# Appendix: Multipole operators and the cubic Stevens Hamiltonian

## 1. Conventions and statement

A multiplet of angular momentum $J$ and definite parity has the states $\lvert m\rangle$, $m=-J,\dots,J$. We set $\hbar=1$ and $\lambda=J(J+1)$, use Condon–Shortley phases, and lay $x,y,z$ along the fourfold axes of the cube. Time reversal $\Theta$ is antiunitary and reverses $\mathbf J$. Inversion leaves every operator on the multiplet unchanged, so invariance under $O_h$ means invariance under the 24 rotations of $O$.

With $A=11J_z^2-\lambda-38$ and braces for the anticommutator, the Stevens operators are

$$
\begin{aligned}
O_4^0&=35J_z^4-(30\lambda-25)J_z^2+3\lambda^2-6\lambda,\\
O_6^0&=231J_z^6-(315\lambda-735)J_z^4+(105\lambda^2-525\lambda+294)J_z^2-5\lambda^3+40\lambda^2-60\lambda,\\
O_4^4&=\tfrac12(J_+^4+J_-^4),\qquad O_6^4=\tfrac14\{A,J_+^4+J_-^4\}.
\end{aligned}\tag{1}
$$

Since $J_+^4$ raises $m$ by four,

$$\tfrac12\{A,J_+^4\}\lvert m\rangle=g(m)J_+^4\lvert m\rangle,\qquad g(m)=11(m+2)^2+6-\lambda.\tag{2}$$

The diagonal elements, in order of decreasing $|m|$, are

$$
\begin{aligned}
J=\tfrac52:&\quad O_4^0=60\,(1,-3,2),\\
J=4:&\quad O_4^0=60\,(14,-21,-11,9,18),\quad O_6^0=1260\,(4,-17,22,1,-20).
\end{aligned}\tag{3}
$$

Three statements are to be proved.

1. The $(2J+1)^2$ independent operators on the multiplet form one irreducible tensor of each rank $k=0,\dots,2J$. Hermitian operators of rank $k$ have time parity $(-1)^k$.
2. The cubic invariants of ranks 1 to 7 are spanned by $\mathcal O_4=O_4^0+5O_4^4$ and $\mathcal O_6=O_6^0-21O_6^4$, each present if its rank does not exceed $2J$.
3. For $J=5/2$, the term $(a/120)\mathcal O_4$ puts the doublet $\Gamma_7$ at $-2a$ and the quartet $\Gamma_8$ at $+a$.

We take the crystal field to be a sum of one-electron potentials in an $f$ shell, projected onto the multiplet. Statement 1, applied to the orbital momentum $l=3$, bounds its rank by 6. Summation over electrons and projection commute with rotations and preserve the rank. Up to a constant, statement 2 then gives

$$H=B_4\mathcal O_4+B_6\mathcal O_6.\tag{4}$$

Levels are named by the following characters. A rotation $R$ about $\mathbf n$ is represented by $D(R)=e^{-i\omega\,\mathbf n\cdot\mathbf J}$ with $0\le\omega\le\pi$, which fixes the signs for the double group.

| Class | $E$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| $\omega$ | 0 | $2\pi/3$ | $\pi$ | $\pi/2$ | $\pi$ |
| $\Gamma_1$ | 1 | 1 | 1 | 1 | 1 |
| $\Gamma_3$ | 2 | −1 | 2 | 0 | 0 |
| $\Gamma_4$ | 3 | 0 | −1 | 1 | −1 |
| $\Gamma_5$ | 3 | 0 | −1 | −1 | 1 |
| $\Gamma_7$ | 2 | 1 | 0 | $-\sqrt2$ | 0 |
| $\Gamma_8$ | 4 | −1 | 0 | 0 | 0 |

The multiplet has the character $\chi_J(\omega)=\sin[(J+\tfrac12)\omega]/\sin(\omega/2)$. Thus $J=5/2$ contains $\Gamma_7+\Gamma_8$, and $J=4$ contains $\Gamma_1+\Gamma_3+\Gamma_4+\Gamma_5$.

## 2. First derivation: polynomials and diagonalisation

### Operator basis

Let the linear map $S$ replace each monomial in $x,y,z$ by the average over all orderings of the corresponding product of $J_x,J_y,J_z$. This map commutes with rotations. The harmonic polynomials of degree $k$ form an irreducible space of dimension $2k+1$, so by Schur's lemma $S$ either annihilates that space or copies it faithfully.

The space contains $(x+iy)^k$, whose image $J_+^k$ is nonzero if and only if $k\le2J$. Images of different degree are inequivalent and hence independent. They form a basis because

$$\sum_{k=0}^{2J}(2k+1)=(2J+1)^2.$$

Real polynomials give the Hermitian operators. Time reversal changes the sign of each of their $k$ factors, which proves statement 1.

### Invariant polynomials

The twofold rotations about the coordinate axes force the three exponents in each monomial of an invariant to have equal parity. A fourfold rotation exchanges two of $x^2,y^2,z^2$ and reverses $xyz$.

An invariant of odd degree is therefore $xyz$ times an antisymmetric polynomial in the squares. It contains the factor $(x^2-y^2)(y^2-z^2)(z^2-x^2)$ and has degree at least 9.

An invariant of even degree is a symmetric polynomial in the squares. For degrees 0, 2, 4, 6, 8 these span spaces of dimension 1, 1, 2, 3, 4. Every homogeneous polynomial is uniquely a harmonic one plus $r^2$ times one of degree lower by two. Taking differences leaves 1, 0, 1, 1, 1 harmonic invariants.

With $\rho^2=x^2+y^2$, introduce the harmonic polynomials

$$
\begin{aligned}
p_4^0&=8z^4-24z^2\rho^2+3\rho^4,& p_4^4&=\mathrm{Re}\,(x+iy)^4,\\
p_6^0&=16z^6-120z^4\rho^2+90z^2\rho^4-5\rho^6,& p_6^4&=(10z^2-\rho^2)\,p_4^4.
\end{aligned}
$$

Requiring $p_k^0+\beta_kp_k^4$ to agree at the unit points of the $z$ and $x$ axes gives $8=3+\beta_4$ and $16=-5-\beta_6$. With $s=x^4+y^4+z^4$, expansion yields

$$
\begin{aligned}
p_4^0+5p_4^4&=20s-12r^4,\\
p_6^0-21p_6^4&=1848\,x^2y^2z^2+84r^2s-68r^6.
\end{aligned}\tag{5}
$$

Both right sides are symmetric in the squares, so these are the invariants of degrees 4 and 6.

### Passage to operators

Let $\Sigma_{p,q}$ be the sum over all orderings of $p$ factors $J_z$, $q$ factors $J_+$ and $q$ factors $J_-$. Acting on $\lvert m\rangle$, each ordering is a closed path in $m$, evaluated with $J_\mp J_\pm\lvert m\rangle=[\lambda-m(m\pm1)]\lvert m\rangle$. With $u=\lambda-m^2$,

$$
\begin{aligned}
\Sigma_{2,1}&=(12m^2+2)u-8m^2,\\
\Sigma_{0,2}&=6u^2-4u+6m^2,\\
\Sigma_{4,1}&=(30m^4+30m^2+2)u-40m^4-12m^2,\\
\Sigma_{2,2}&=(90m^2+30)u^2-(300m^2+44)u+90m^4+166m^2,\\
\Sigma_{0,3}&=20u^3-40u^2+(100m^2+32)u-80m^2.
\end{aligned}
$$

These sums have 12, 6, 30, 90 and 20 terms. Dividing by those counts gives

$$
\begin{aligned}
S[p_4^0]&=8m^4-2\Sigma_{2,1}+\tfrac12\Sigma_{0,2}=O_4^0,\\
S[p_6^0]&=16m^6-4\Sigma_{4,1}+\Sigma_{2,2}-\tfrac14\Sigma_{0,3}=O_6^0.
\end{aligned}
$$

The identity $S[p_4^4]=O_4^4$ needs no reordering. Averaging over the 15 orderings of $z^2(x+iy)^4$ and the 6 orderings of $\rho^2(x+iy)^4$ gives $J_+^4\lvert m\rangle$ times $(m+2)^2+\tfrac13$ and $\lambda-(m+2)^2-\tfrac83$, respectively. Ten times the first factor minus the second is $g(m)$, so $S[p_6^4]=O_6^4$ by (2). Applying $S$ to (5) proves statement 2.

### Levels

The off-diagonal elements are

$$\langle m+4\rvert O_4^4\lvert m\rangle=\frac12\sqrt{\frac{(J-m)!\,(J+m+4)!}{(J+m)!\,(J-m-4)!}},$$

and those of $O_6^4$ are $g(m)$ times these.

For $J=5/2$ there is no rank 6. The states $\lvert\pm\tfrac12\rangle$ are uncoupled and have energy $a$ by (3). On each pair $\lvert\pm\tfrac52\rangle,\lvert\mp\tfrac32\rangle$,

$$\frac{a}{120}\mathcal O_4=\frac a2\begin{pmatrix}1&\sqrt5\\ \sqrt5&-3\end{pmatrix}.$$

The trace is $-a$ and the determinant is $-2a^2$, so the eigenvalues are $a$ and $-2a$. The fourfold level at $+a$ is $\Gamma_8$. The twofold level at $-2a$ is $\Gamma_7$, with states $(\lvert\pm\tfrac52\rangle-\sqrt5\,\lvert\mp\tfrac32\rangle)/\sqrt6$. This proves statement 3.

For $J=4$, the pairs $(4,0)$, $(3,-1)$, $(2,-2)$ and their mirror images are coupled. The elements are $\sqrt{70}$, $5\sqrt7$, $15$ for $\mathcal O_4/60$ and $-6\sqrt{70}$, $3\sqrt7$, $42$ for $\mathcal O_6/1260$. Using $\lvert n^\pm\rangle=(\lvert n\rangle\pm\lvert-n\rangle)/\sqrt2$ for $n=2,4$ reduces both matrices to blocks of size at most two. Their common eigenvectors and respective eigenvalues $\epsilon_4,\epsilon_6$ are:

| Level | States | $\epsilon_4$ | $\epsilon_6$ |
|---|---|---|---|
| $\Gamma_1$ | $(\sqrt5\lvert4^+\rangle+\sqrt7\lvert0\rangle)/\sqrt{12}$ | 28 | −80 |
| $\Gamma_3$ | $\lvert2^+\rangle$, $(\sqrt7\lvert4^+\rangle-\sqrt5\lvert0\rangle)/\sqrt{12}$ | 4 | 64 |
| $\Gamma_4$ | $\lvert4^-\rangle$, $(\lvert\pm3\rangle+\sqrt7\lvert\mp1\rangle)/\sqrt8$ | 14 | 4 |
| $\Gamma_5$ | $\lvert2^-\rangle$, $(\sqrt7\lvert\pm3\rangle-\lvert\mp1\rangle)/\sqrt8$ | −26 | −20 |

The fourfold rotation about $z$ has trace $+1$ on the first triplet and $-1$ on the second, which fixes their names.

## 3. Second derivation: characters and traces

### Operator basis

Rotations act on operators by $Q\mapsto DQD^\dagger$, with character $\chi_J^2$. The Clebsch–Gordan series $\chi_J^2=\sum_{k=0}^{2J}\chi_k$ shows that each rank occurs once. The operator $J_+^k$ has weight $k$ and commutes with $J_+$, so it is the top component of rank $k$. With $LQ=[J_-,Q]$, the standard components are

$$T_q^k=\sqrt{\frac{(k+q)!}{(2k)!\,(k-q)!}}\;L^{k-q}J_+^k.\tag{6}$$

The map $Q\mapsto(\Theta Q\Theta^{-1})^\dagger$ is linear and commutes with rotations. By Schur's lemma it multiplies each rank by a number. Since $\Theta J_+\Theta^{-1}=-J_-$, its value on $J_+^k$ is $(-1)^k$. On Hermitian operators the map is time reversal itself, which proves statement 1.

### Invariant tensors

Character orthogonality gives the number of invariants of rank $k$:

$$n_k=\tfrac1{24}\left[2k+1+8\chi_k(2\pi/3)+9\chi_k(\pi)+6\chi_k(\pi/2)\right].$$

For $k=0,\dots,8$ this is 1, 0, 0, 0, 1, 0, 1, 0, 1. At ranks 4 and 6, the fourfold rotation about $z$ selects $q=0,\pm4$. The twofold rotation about $x$ equates the coefficients of $q=\pm4$. We therefore write

$$I_k=T_0^k+c_k\,(T_4^k+T_{-4}^k).$$

Let $w_k(\mathbf n)$ be the coefficient of the $q=0$ component of $I_k$ when the quantisation axis is $\mathbf n=(\theta,\varphi)$. The $T_q^k$ transform like $\sqrt{4\pi/(2k+1)}\,Y_{kq}$, which equals $\delta_{q0}$ on its own axis. Hence $w_k$ is the same combination of these functions:

$$
\begin{aligned}
w_4&=P_4(\cos\theta)+c_4\tfrac{\sqrt{70}}8\sin^4\theta\cos4\varphi,\\
w_6&=P_6(\cos\theta)+c_6\tfrac{3\sqrt{14}}{16}(11\cos^2\theta-1)\sin^4\theta\cos4\varphi.
\end{aligned}\tag{7}
$$

Cubic symmetry requires $w_k(\hat{\mathbf x})=w_k(\hat{\mathbf z})$, which a combination without $T_0^k$ cannot satisfy. With the Legendre values $P_4(0)=3/8$ and $P_6(0)=-5/16$, the condition gives $c_4=\sqrt{5/14}$ and $c_6=-\sqrt{7/2}$.

To convert to Stevens operators, apply the commutator to $\lvert m\rangle$. This gives $L[J_+^qf(J_z)]=J_+^{q-1}\tilde f(J_z)$, where

$$\tilde f(m)=[\lambda-(m+q)(m+q-1)]f(m)-[\lambda-m(m-1)]f(m-1).$$

Iteration from $f=1$ yields

$$L^4J_+^4=48\,O_4^0,\qquad L^2J_+^6=12J_+^4g(J_z),\qquad L^6J_+^6=2880\,O_6^0.$$

Because $T_0^k$ is Hermitian, $(T_q^k)^\dagger=(-1)^qT_{-q}^k$. Equation (6) then gives

$$
\begin{aligned}
T_0^4&=\tfrac2{\sqrt{70}}O_4^0,& T_4^4+T_{-4}^4&=2O_4^4,\\
T_0^6&=\tfrac2{\sqrt{231}}O_6^0,& T_4^6+T_{-4}^6&=\tfrac{12}{\sqrt{66}}O_6^4.
\end{aligned}
$$

The coefficient of $O_k^4$ relative to $O_k^0$ is thus $\sqrt{70}\,c_4=5$ at rank 4 and $3\sqrt{14}\,c_6=-21$ at rank 6. This proves statement 2.

### Levels

The projector onto a representation $\Gamma$ of dimension $d_\Gamma$ is $(d_\Gamma/24)\sum_R\chi_\Gamma(R)^*D(R)$. For half-integer $J$ both factors change sign under an added rotation by $2\pi$, so 24 terms suffice. If $\Gamma$ occurs once, the trace of $H$ times this projector is $d_\Gamma E_\Gamma$.

Evaluate each trace with the axis of $R$ as quantisation axis. Then $D(R)$ is diagonal, and the components with $q\ne0$ drop out:

$$E_\Gamma=\frac1{24}\sum_{k=4,6}B_k\sum_R\chi_\Gamma(R)^*\,w_k(\mathbf n)\,\tau_k(\omega),\qquad \tau_k(\omega)=\sum_m\langle m\rvert O_k^0\lvert m\rangle\cos m\omega.\tag{8}$$

The identity contributes nothing, since $\tau_k(0)=0$. A threefold axis has $\cos^2\theta=1/3$, $\varphi=\pi/4$, and a $C_2'$ axis has $\theta=\pi/2$, $\varphi=\pi/4$. Equations (3) and (7) supply the entries:

| Quantity | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|
| $w_4$ | −2/3 | 1 | 1 | −1/4 |
| $w_6$ | 16/9 | 1 | 1 | −13/8 |
| $\tau_4/60$, $J=5/2$ | 9 | 0 | $4\sqrt2$ | 0 |
| $\tau_4/60$, $J=4$ | -36 | 48 | 68 | 48 |
| $\tau_6/1260$, $J=4$ | -81 | 64 | -56 | 64 |

For $J=5/2$ and $B_4=a/120$,

$$
\begin{aligned}
E_{\Gamma_7}&=\tfrac a{48}\left[8(1)(-\tfrac23)(9)+6(-\sqrt2)(4\sqrt2)\right]=-2a,\\
E_{\Gamma_8}&=\tfrac a{48}\left[8(-1)(-\tfrac23)(9)\right]=+a,
\end{aligned}
$$

which proves statement 3. For $J=4$, in the order $\Gamma_1,\Gamma_3,\Gamma_4,\Gamma_5$, equation (8) gives $\epsilon_4$ = 28, 4, 14, -26 and $\epsilon_6$ = -80, 64, 4, -20. These agree with the diagonalisation.

## 4. The Lea–Leask–Wolf diagram for J = 4

As a model for Pr³⁺ in PrPb₃, assume an isolated $J=4$ multiplet of $4f^2$ on a cubic site. The Lea–Leask–Wolf scale $W$ and mixing parameter $\xi$, with $-1\le\xi\le1$, are defined by

$$b_4=60B_4=W\xi,\qquad b_6=1260\,B_6=W(1-|\xi|).$$

The diagram plots $E_\Gamma/W=\epsilon_4\xi+\epsilon_6(1-|\xi|)$ against $\xi$. Each branch is straight on either side of $\xi=0$, and the intervals are

$$
\begin{aligned}
E_{\Gamma_4}-E_{\Gamma_3}&=10(b_4-6b_6),\\
E_{\Gamma_1}-E_{\Gamma_3}&=24(b_4-6b_6),\\
E_{\Gamma_5}-E_{\Gamma_3}&=-6(5b_4+14b_6).
\end{aligned}\tag{9}
$$

The doublet $\Gamma_3$ lies lowest when all three are positive, that is, for $W<0$ and $-14/19<\xi<6/7$. At $\xi=6/7$ the levels $\Gamma_1$, $\Gamma_3$ and $\Gamma_4$ meet.

For the assumed values $W$ = −0.05 meV and $\xi$ = 0.6, the model has a $\Gamma_3$ ground level. It is followed by $\Gamma_4$ at 0.90 meV, $\Gamma_1$ at 2.16 meV and $\Gamma_5$ at 2.58 meV. These energies belong to the model and are not data for PrPb₃.

Which level lies lowest as the balance between ranks 4 and 6 changes? The diagram shows $E_\Gamma/W$ against $\xi$ for the four levels of $J=4$, so for $W<0$ the uppermost branch is the ground level: $\Gamma_5$ below $\xi=-14/19$, then $\Gamma_3$ up to the triple crossing at $\xi=6/7$, and $\Gamma_1$ beyond it. The assumed value $\xi$ = 0.6 lies inside the $\Gamma_3$ range.

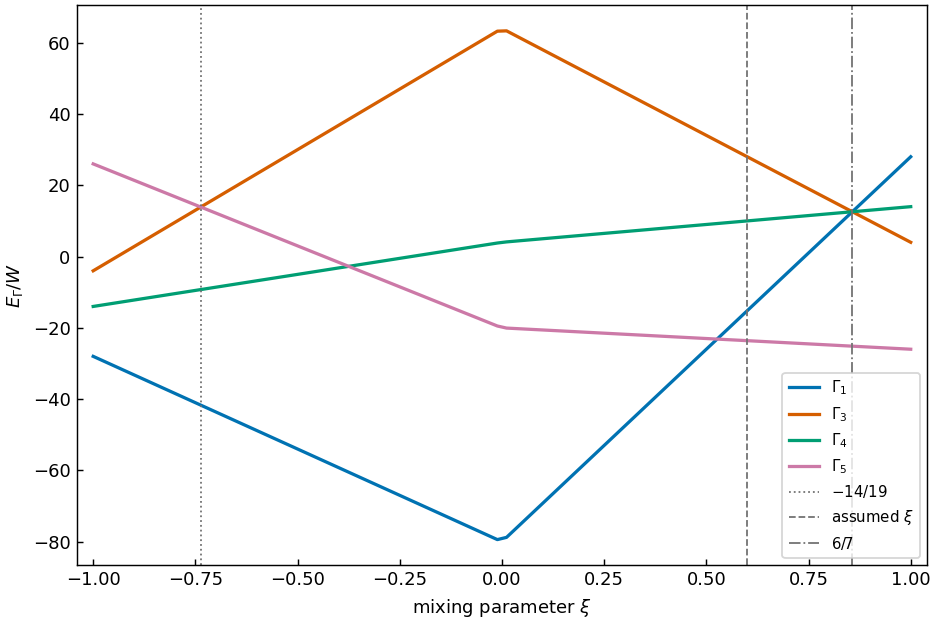

## 5. What each route assumes

**Both routes** assume a single multiplet of definite parity, the angular momentum algebra, the normalisation (1) and axes along the fourfold directions. Turning the axes by $\pi/4$ about $z$ reverses $J_\pm^4$, and with it the signs of 5 and −21, without changing the spectrum. Neither route imposes time-reversal symmetry on $H$: it follows from the even ranks in (4).

The restriction to two parameters rests on the one-electron $f$-shell potential, taken to first order by projection. Cubic symmetry by itself allows a rank-8 invariant for $J=4$, and hence three independent intervals. Its absence imposes the relation $5E_{\Gamma_1}+7E_{\Gamma_3}=12E_{\Gamma_4}$ contained in (9).

**The first route** assumes the irreducibility of the harmonic polynomials and the decomposition of polynomials into harmonic parts. It needs the off-diagonal matrix elements and uses characters just to name the levels. It yields the eigenvectors and places no condition on how often a representation occurs.

**The second route** assumes the Clebsch–Gordan series, the transformation law of spherical tensors and the characters of the double group. Its energies follow from the diagonal elements (3), without eigenvectors. It requires each representation to occur once, as holds for $J=5/2$ and $J=4$. For a repeated representation, the right side of (8) is the sum of the energies of the levels with that label.